# Spin sums as traces: the lepton tensor and electron–muon scattering

## Premises and conventions

I derive the spin-averaged squared amplitude for $e^-(p)+\mu^-(k)\to e^-(p')+\mu^-(k')$ from four premises, which also fix the range of validity of the result.

**Spacetime and units.** Spacetime has four dimensions and the metric $g^{\mu\nu}=\mathrm{diag}(1,-1,-1,-1)$. Repeated indices are summed, four-vectors are real, and $a\cdot b=a^\mu b_\mu$. I set $\hbar=c=1$ and use Heaviside–Lorentz units, so that $e^2=4\pi\alpha$.

**Dirac matrices.** The $\gamma^\mu$ are $4\times4$ matrices that obey the Clifford relation. With $\not{a}=a_\mu\gamma^\mu$, and with the unit matrix left unwritten, it reads

$$\gamma^\mu\gamma^\nu+\gamma^\nu\gamma^\mu=2g^{\mu\nu},\qquad \not{a}\not{b}+\not{b}\not{a}=2\,a\cdot b. \tag{1}$$

In particular $\not{a}\not{a}=a^2$. Where I need components I use the Dirac representation, built from the Pauli matrices $\sigma^i$:

$$\gamma^0=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad \gamma^i=\begin{pmatrix}0&\sigma^i\\-\sigma^i&0\end{pmatrix}.$$

**Dynamics.** The electron and the muon are distinct pointlike Dirac particles of charge $-e$, with positive masses $m$ and $M$. All external momenta are on shell. I keep the amplitude to order $e^2$ and use the Feynman rules of quantum electrodynamics in Feynman gauge. A vertex gives $ie\gamma^\mu$, an internal photon of momentum $q$ gives $-ig_{\mu\nu}/q^2$, an incoming fermion gives a spinor $u_r$, and an outgoing fermion gives $\bar u_r=u_r^\dagger\gamma^0$. The product of these factors is $i\mathcal M$.

**Spins.** Each incoming particle is an equal, incoherent mixture of its two spin states, independent of the other particle. The final spins are not observed. I therefore average $|\mathcal M|^2$ over the four initial spin states and sum it over the four final ones.

A vertex preserves the species of the fermion, so at order $e^2$ there is one diagram, in which a photon passes between the electron line and the muon line. The photon carries $q=p-p'=k'-k$, and I require $t=q^2\neq0$. Since $(ie)^2(-i)=ie^2$, the rules give

$$\mathcal M=\frac{e^2}{t}\,\big[\bar u_{r'}(p')\gamma^\mu u_r(p)\big]\,\big[\bar u_{\rho'}(k')\gamma_\mu u_\rho(k)\big], \tag{2}$$

where $r,r',\rho,\rho'$ label the spin states. The quantity I want is $\langle|\mathcal M|^2\rangle=\tfrac14\sum_{r,r',\rho,\rho'}|\mathcal M|^2$, a sum of sixteen terms.

## Complex conjugation of a bilinear

To square (2) I need the complex conjugate of a spinor bilinear. For any $4\times4$ matrix $\Gamma$ I define

$$\bar\Gamma=\gamma^0\Gamma^\dagger\gamma^0 .$$

The matrix $\gamma^0$ is Hermitian and squares to one. For any two spinors $\phi$ and $\psi$ it follows that

$$(\bar\phi\,\Gamma\psi)^*=\psi^\dagger\Gamma^\dagger\gamma^0\phi=\psi^\dagger\gamma^0\,(\gamma^0\Gamma^\dagger\gamma^0)\,\phi=\bar\psi\,\bar\Gamma\phi. \tag{3}$$

The same insertion of $(\gamma^0)^2$ shows that the adjoint of the spinor $\Gamma\psi$ is $\bar\psi\,\bar\Gamma$.

The spatial matrices $\gamma^i$ are anti-Hermitian and anticommute with $\gamma^0$. The two minus signs cancel in $\gamma^0\gamma^{i\dagger}\gamma^0$, so $\overline{\gamma^\mu}=\gamma^\mu$ for all four values of $\mu$. A slashed real vector is therefore equal to its own bar.

## The spin sums

I take any orthonormal pair of two-component spinors $\chi_r$, which is complete: $\sum_r\chi_r\chi_r^\dagger=1$. From it I form the four-component columns

$$w_r=\begin{pmatrix}\chi_r\\0\end{pmatrix},\qquad z_r=\begin{pmatrix}0\\\chi_r\end{pmatrix}.$$

Completeness and the block form of $\gamma^0$ give

$$\sum_r w_r\bar w_r=\tfrac12(\gamma^0+1),\qquad \sum_r z_r\bar z_r=\tfrac12(\gamma^0-1).$$

For a momentum with $p^2=m^2$ and $E=p^0>0$ I define the particle and antiparticle spinors

$$u_r(p)=\frac{(\not{p}+m)\,w_r}{\sqrt{E+m}},\qquad v_r(p)=-\frac{(\not{p}-m)\,z_r}{\sqrt{E+m}}. \tag{4}$$

Because $(\not{p}\mp m)(\not{p}\pm m)=p^2-m^2=0$, they solve the Dirac equations $(\not{p}-m)u_r=0$ and $(\not{p}+m)v_r=0$.

The upper block of $u_r$ is $\sqrt{E+m}\,\chi_r$, and its lower block is $\boldsymbol\sigma\cdot\mathbf p\,\chi_r/\sqrt{E+m}$. In $v_r$ the two blocks are interchanged. With $(\boldsymbol\sigma\cdot\mathbf p)^2=E^2-m^2$, the normalisation is

$$u_r^\dagger u_{r'}=v_r^\dagger v_{r'}=\big[(E+m)+(E-m)\big]\delta_{rr'}=2E\,\delta_{rr'}.$$

Inserting (4) into $\sum_r u_r\bar u_r$ (upper signs) and $\sum_r v_r\bar v_r$ (lower signs), I find that both sums have the form

$$\frac{(\not{p}\pm m)\,(\gamma^0\pm1)\,(\not{p}\pm m)}{2(E+m)}.$$

Two products occur in the numerator. The first follows from $\not{p}\not{p}=m^2$:

$$(\not{p}\pm m)^2=2m^2\pm2m\not{p}=\pm2m\,(\not{p}\pm m).$$

For the second I use (1) in the form $(\not{p}\pm m)\gamma^0=2E-\gamma^0(\not{p}\mp m)$. The last term vanishes when it is multiplied from the right by $\not{p}\pm m$, so

$$(\not{p}\pm m)\,\gamma^0\,(\not{p}\pm m)=2E\,(\not{p}\pm m).$$

For either sign the numerator is thus $2(E+m)(\not{p}\pm m)$, and the spin sums are

$$\boxed{\;\sum_r u_r(p)\bar u_r(p)=\not{p}+m,\qquad \sum_r v_r(p)\bar v_r(p)=\not{p}-m.\;} \tag{5}$$

The pair $\chi_r$ has dropped out. I may therefore choose the spin basis separately for each particle without changing any spin sum.

## Casimir's trick

Let $\Gamma_1$ and $\Gamma_2$ be matrices that do not depend on the spin labels. I consider

$$X=\sum_{r,r'}\big[\bar u_{r'}(p')\Gamma_1u_r(p)\big]\big[\bar u_{r'}(p')\Gamma_2u_r(p)\big]^*.$$

I conjugate the second bracket with (3) and write out the spinor indices $A,B,C,D$:

$$X=\sum_{r,r'}\bar u_{r'}(p')_A\,(\Gamma_1)_{AB}\,u_r(p)_B\;\bar u_r(p)_C\,(\bar\Gamma_2)_{CD}\,u_{r'}(p')_D .$$

Each factor is now a complex number, so I can move the last one to the front. The sums over $r'$ and $r$ then separate, and each is an instance of (5):

$$X=(\not{p}'+m)_{DA}\,(\Gamma_1)_{AB}\,(\not{p}+m)_{BC}\,(\bar\Gamma_2)_{CD}.$$

The indices form a closed chain, which is a trace:

$$\boxed{\;X=\mathrm{tr}\big[(\not{p}'+m)\,\Gamma_1\,(\not{p}+m)\,\bar\Gamma_2\big].\;} \tag{6}$$

If a spinor $u$ is replaced by a spinor $v$, the same steps hold with the second sum in (5), and $m$ changes sign in the corresponding factor.

## Trace theorems

I evaluate traces from the Clifford relation, the cyclic property $\mathrm{tr}(YZ)=\mathrm{tr}(ZY)$, and $\mathrm{tr}\,1=4$.

**Odd number of factors.** I define $\gamma_5=i\gamma^0\gamma^1\gamma^2\gamma^3$. Each $\gamma^\mu$ commutes with one factor of this product and anticommutes with the other three, so it anticommutes with $\gamma_5$. In $\gamma_5^2$, six interchanges bring equal matrices together, and hence

$$\gamma_5^2=i^2(-1)^6(\gamma^0)^2(\gamma^1)^2(\gamma^2)^2(\gamma^3)^2=1.$$

Let $Y$ be a product of $n$ slashed vectors. I insert $\gamma_5^2$, carry one $\gamma_5$ around the trace by cyclicity, and then anticommute it back through the $n$ factors:

$$\mathrm{tr}\,Y=\mathrm{tr}(\gamma_5\gamma_5Y)=\mathrm{tr}(\gamma_5Y\gamma_5)=(-1)^n\,\mathrm{tr}\,Y.$$

The trace therefore vanishes when $n$ is odd.

**Even number of factors.** I move $\not{a}_1$ to the right through the product, using $\not{a}_1\not{a}_j=2\,a_1\cdot a_j-\not{a}_j\not{a}_1$ at each step. Let $Y_j$ be the product $\not{a}_2\cdots\not{a}_n$ with $\not{a}_j$ omitted. Before it reaches $\not{a}_j$, the moving factor has collected $j-2$ minus signs, so

$$\mathrm{tr}(\not{a}_1\cdots\not{a}_n)=2\sum_{j=2}^n(-1)^j(a_1\cdot a_j)\,\mathrm{tr}\,Y_j+(-1)^{n-1}\,\mathrm{tr}(\not{a}_2\cdots\not{a}_n\not{a}_1).$$

By cyclicity the last trace equals the one on the left, and for even $n$ its coefficient is $-1$. I move it to the left and divide by two:

$$\mathrm{tr}(\not{a}_1\cdots\not{a}_n)=\sum_{j=2}^n(-1)^j(a_1\cdot a_j)\,\mathrm{tr}\,Y_j .$$

This recursion lowers the number of factors by two at each use. For $n=2$ the remaining product is the unit matrix, which gives

$$\mathrm{tr}(\not{a}\not{b})=4\,a\cdot b. \tag{7}$$

For $n=4$ the recursion has three terms with alternating signs,

$$\mathrm{tr}(\not{a}\not{b}\not{c}\not{d})=(a\cdot b)\,\mathrm{tr}(\not{c}\not{d})-(a\cdot c)\,\mathrm{tr}(\not{b}\not{d})+(a\cdot d)\,\mathrm{tr}(\not{b}\not{c}),$$

and (7) evaluates each of them:

$$\boxed{\;\mathrm{tr}(\not{a}\not{b}\not{c}\not{d})=4\big[(a\cdot b)(c\cdot d)-(a\cdot c)(b\cdot d)+(a\cdot d)(b\cdot c)\big].\;} \tag{8}$$

Both formulas are linear in each vector. I may therefore replace $\not{a}$ by $\gamma^\mu$, provided that I replace $a\cdot b$ by $b^\mu$. If $\not{b}$ is replaced by $\gamma^\nu$ as well, the scalar product becomes $g^{\mu\nu}$.

## Contraction identities

Contracting (1) with $g_{\mu\nu}$, and using $g_{\mu\nu}g^{\mu\nu}=4$ in four dimensions, gives $\gamma^\mu\gamma_\mu=4$. To handle matrices standing between the contracted pair, I use $\not{a}\gamma_\mu=2a_\mu-\gamma_\mu\not{a}$. For any matrix $Y$ this gives

$$\gamma^\mu\,Y\not{a}\,\gamma_\mu=2\not{a}\,Y-(\gamma^\mu Y\gamma_\mu)\not{a}.$$

I apply this relation three times, feeding each result into the next line and simplifying with (1):

$$\begin{aligned}
\gamma^\mu\not{a}\,\gamma_\mu&=2\not{a}-4\not{a}=-2\not{a},\\
\gamma^\mu\not{a}\not{b}\,\gamma_\mu&=2\not{b}\not{a}+2\not{a}\not{b}=4\,a\cdot b,\\
\gamma^\mu\not{a}\not{b}\not{c}\,\gamma_\mu&=2\not{c}\not{a}\not{b}-4(a\cdot b)\not{c}=-2\not{c}\not{b}\not{a}.
\end{aligned} \tag{9}$$

Each identity removes two Dirac matrices from a product before its trace is taken.

## The lepton tensor

In the square of (2), the electron spins and the muon spins are summed independently. I give each line one factor $\tfrac12$ from the initial average and write

$$\langle|\mathcal M|^2\rangle=\frac{e^4}{t^2}\,L^{\mu\nu}W_{\mu\nu}. \tag{10}$$

The electron tensor is

$$L^{\mu\nu}=\frac12\sum_{r,r'}\big[\bar u_{r'}(p')\gamma^\mu u_r(p)\big]\big[\bar u_{r'}(p')\gamma^\nu u_r(p)\big]^*,$$

and the muon tensor $W^{\mu\nu}$ is the same expression with $k,k',M$ in place of $p,p',m$. Casimir's trick (6), with $\Gamma_1=\gamma^\mu$ and $\bar\Gamma_2=\gamma^\nu$, gives

$$L^{\mu\nu}=\tfrac12\,\mathrm{tr}\big[(\not{p}'+m)\gamma^\mu(\not{p}+m)\gamma^\nu\big].$$

The terms linear in $m$ contain three Dirac matrices, so their traces vanish. For the other two terms, (8) and (7) give

$$\mathrm{tr}(\not{p}'\gamma^\mu\not{p}\,\gamma^\nu)=4\big[p'^\mu p^\nu-(p\cdot p')g^{\mu\nu}+p'^\nu p^\mu\big],\qquad m^2\,\mathrm{tr}(\gamma^\mu\gamma^\nu)=4m^2g^{\mu\nu}.$$

Half their sum is the lepton tensor, averaged over the initial spin and summed over the final one:

$$\boxed{\;L^{\mu\nu}=2\big[p^\mu p'^\nu+p^\nu p'^\mu-g^{\mu\nu}(p\cdot p'-m^2)\big].\;} \tag{11}$$

I draw three consequences from it.

**Contracted tensor.** Contracting (11) with the metric gives $L^\mu{}_\mu=8m^2-4\,p\cdot p'$. I can instead contract inside the trace, where (9) turns $\gamma^\mu(\not{p}+m)\gamma_\mu$ into $4m-2\not{p}$. Then

$$L^\mu{}_\mu=\tfrac12\,\mathrm{tr}\big[(\not{p}'+m)(4m-2\not{p})\big]=8m^2-4\,p\cdot p',$$

so the contraction identity and the four-matrix trace agree.

**Antiparticles.** For the antiparticle bilinear $\bar v_r(p)\gamma^\mu v_{r'}(p')$, the trace has $p$ and $p'$ interchanged and $m$ replaced by $-m$. Expression (11) is unchanged by both operations, so a positron line has the same tensor.

**Current conservation.** I put $P=p+p'$. Then $2(p^\mu p'^\nu+p^\nu p'^\mu)=P^\mu P^\nu-q^\mu q^\nu$, and the mass-shell conditions give $t=2m^2-2\,p\cdot p'$. The tensor becomes

$$L^{\mu\nu}=P^\mu P^\nu+T^{\mu\nu},\qquad T^{\mu\nu}=t\,g^{\mu\nu}-q^\mu q^\nu. \tag{12}$$

Since $q\cdot P=p^2-p'^2=0$ and $q_\mu T^{\mu\nu}=t\,q^\nu-t\,q^\nu=0$, I obtain $q_\mu L^{\mu\nu}=0$.

## Squared amplitude and cross section

With $K=k+k'$, the muon tensor is $W^{\mu\nu}=K^\mu K^\nu+T^{\mu\nu}$. The same $T^{\mu\nu}$ appears because it is even in $q$, and $q\cdot K=0$. Contraction with (12) produces four terms:

$$L^{\mu\nu}W_{\mu\nu}=(P\cdot K)^2+tP^2+tK^2+3t^2.$$

The last of them is $T^{\mu\nu}T_{\mu\nu}=4t^2-2t^2+t^2$. The mass-shell conditions give $P^2=4m^2-t$ and $K^2=4M^2-t$.

I introduce the Mandelstam variables $s=(p+k)^2$ and $u=(p-k')^2$, where $u$ without a spin label denotes this invariant, and I abbreviate $\kappa=m^2+M^2$. Momentum conservation gives

$$2\,p\cdot k=2\,p'\cdot k'=s-\kappa,\qquad 2\,p\cdot k'=2\,p'\cdot k=\kappa-u.$$

Adding the four scalar products gives $P\cdot K=s-u$, and therefore

$$L^{\mu\nu}W_{\mu\nu}=(s-u)^2+t^2+4\kappa t.$$

Moreover $2\,p\cdot(k-k')=-2\,p\cdot q=-t$, which is the relation $(s-\kappa)+(u-\kappa)=-t$. It implies $(s-u)^2+t^2=2(s-\kappa)^2+2(u-\kappa)^2$. Inserting this into (10), I find

$$\boxed{\;\langle|\mathcal M|^2\rangle=\frac{2e^4}{t^2}\Big[(s-\kappa)^2+(u-\kappa)^2+2\kappa t\Big].\;} \tag{13}$$

In the centre-of-mass frame all four three-momenta have the same magnitude $p_*$. The electron energy follows from $(p+k)\cdot p=\sqrt s\,E=m^2+\tfrac12(s-\kappa)$. With the scattering angle $\theta$, the kinematics are

$$E=\frac{s+m^2-M^2}{2\sqrt s},\qquad p_*=\sqrt{E^2-m^2},\qquad t=-4p_*^2\sin^2\frac\theta2. \tag{14}$$

For elastic two-body scattering in this frame, with spinors normalised to $2E$, the golden rule gives $d\sigma/d\Omega=\langle|\mathcal M|^2\rangle/(64\pi^2s)$. Eliminating $u$ turns the bracket in (13) into $2(s-\kappa)^2+2st+t^2$. With $e^2=4\pi\alpha$ the cross section is

$$\frac{d\sigma}{d\Omega}=\frac{\alpha^2}{s\,t^2}\Big[(s-\kappa)^2+st+\tfrac12t^2\Big]. \tag{15}$$

Two limits follow from it. When both masses go to zero at fixed $s$ and $\theta$, I have $t\to-s\sin^2(\theta/2)$ and $u\to-s\cos^2(\theta/2)$, so

$$\frac{d\sigma}{d\Omega}\to\frac{\alpha^2}{2s}\,\frac{1+\cos^4(\theta/2)}{\sin^4(\theta/2)}. \tag{16}$$

When $M\to\infty$ at fixed $p_*$ and $\theta$, I have $s/M^2\to1$ and $(s-\kappa)/M\to2E$. With the electron speed $\beta=p_*/E$, equation (15) then becomes the Mott formula

$$\frac{d\sigma}{d\Omega}\to\frac{\alpha^2(4E^2+t)}{t^2}=\frac{\alpha^2\big[1-\beta^2\sin^2(\theta/2)\big]}{4p_*^2\beta^2\sin^4(\theta/2)}.$$

## Numerical illustration

I take a centre-of-mass energy $\sqrt s$ of 1 GeV and the angle $\theta=\pi/3$. The constants are $m$ = 0.511 MeV and $1/\alpha$ = 137.036. For the muon I assume the round model mass $M$ = 100 MeV, so the numbers below belong to this model.

Equation (14) gives $p_*$ = 495.0 MeV and $t$ = −0.2450 GeV². The remaining invariant is $u=2\kappa-s-t$ = −0.7350 GeV². The trace result (13) is then

$\langle|\mathcal M|^2\rangle$ = 0.428652.

For an independent evaluation I compute the sixteen amplitudes (2) from the explicit spinors (4). I place the scattering in the $xz$ plane. To a particle moving along $\mathbf n=(\sin\vartheta,0,\cos\vartheta)$ I assign the pair

$$\chi_+=\begin{pmatrix}\cos(\vartheta/2)\\ \sin(\vartheta/2)\end{pmatrix},\qquad \chi_-=\begin{pmatrix}-\sin(\vartheta/2)\\ \cos(\vartheta/2)\end{pmatrix}.$$

These are eigenvectors of $\boldsymbol\sigma\cdot\mathbf n$ with eigenvalues $\pm1$, so the labels give the sign of the helicity. The incoming and outgoing electron have $\vartheta=0$ and $\vartheta=\theta$; the incoming and outgoing muon have $\vartheta=\pi$ and $\vartheta=\theta+\pi$. The table lists $|\mathcal M|$, with the electron's label first in each pair.

| Final state | Initial $(+,+)$ | Initial $(+,-)$ | Initial $(-,+)$ | Initial $(-,-)$ |
|---|---|---|---|---|
| $(+,+)$ | 0.739 | 0.0321 | 1.67 × 10⁻⁴ | 1.91 × 10⁻⁵ |
| $(+,-)$ | 0.0321 | 0.556 | 1.91 × 10⁻⁵ | 1.67 × 10⁻⁴ |
| $(-,+)$ | 1.67 × 10⁻⁴ | 1.91 × 10⁻⁵ | 0.556 | 0.0321 |
| $(-,-)$ | 1.91 × 10⁻⁵ | 1.67 × 10⁻⁴ | 0.0321 | 0.739 |

The squares of the unrounded entries add up to 1.71461. One quarter of this is 0.428652, in agreement with the trace result.

To express the cross section as an area I multiply by $(\hbar c)^2$. The massless limit (16) gives 2.592 × 10⁻³¹ cm² per steradian at this energy and angle. With both masses kept, (15) gives 1.019 times that value, so the model's cross section is $d\sigma/d\Omega$ = 2.642 × 10⁻³¹ cm² per steradian.

The cross section (15), divided by the Rutherford value $\alpha^2/[4p_*^2\beta^2\sin^4(\theta/2)]$ to remove the forward divergence, is plotted against $\theta$ for $M$ = 100 MeV and three energies at which the electron is relativistic. As $\sqrt s$ grows, the curves move from the Mott form for $\beta=1$, which is $\cos^2(\theta/2)$, towards the massless form $\tfrac12[1+\cos^4(\theta/2)]$ that follows from (16). The two limits agree at small angles and differ most in the backward direction, where the first vanishes and the second equals $\tfrac12$.

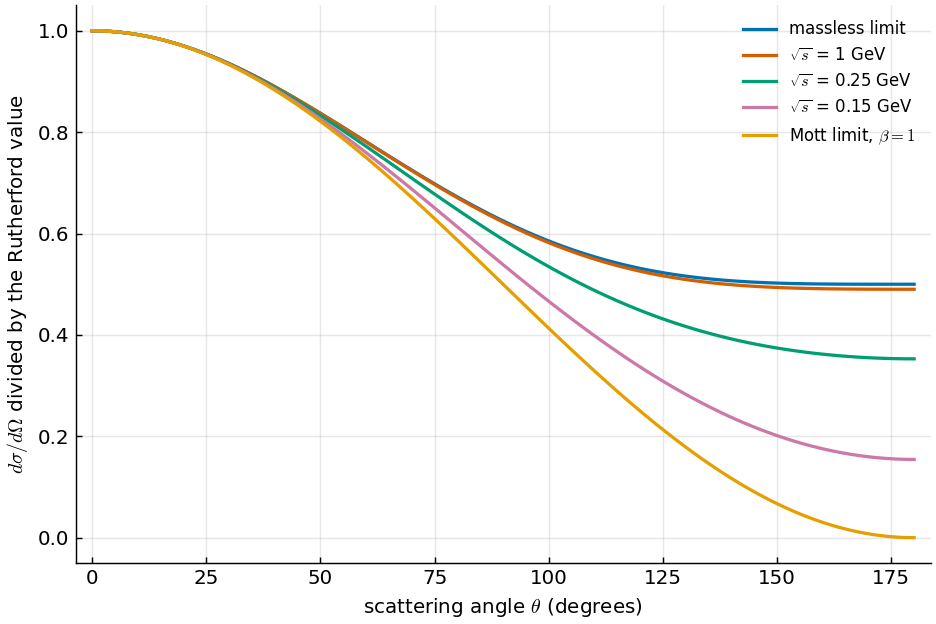

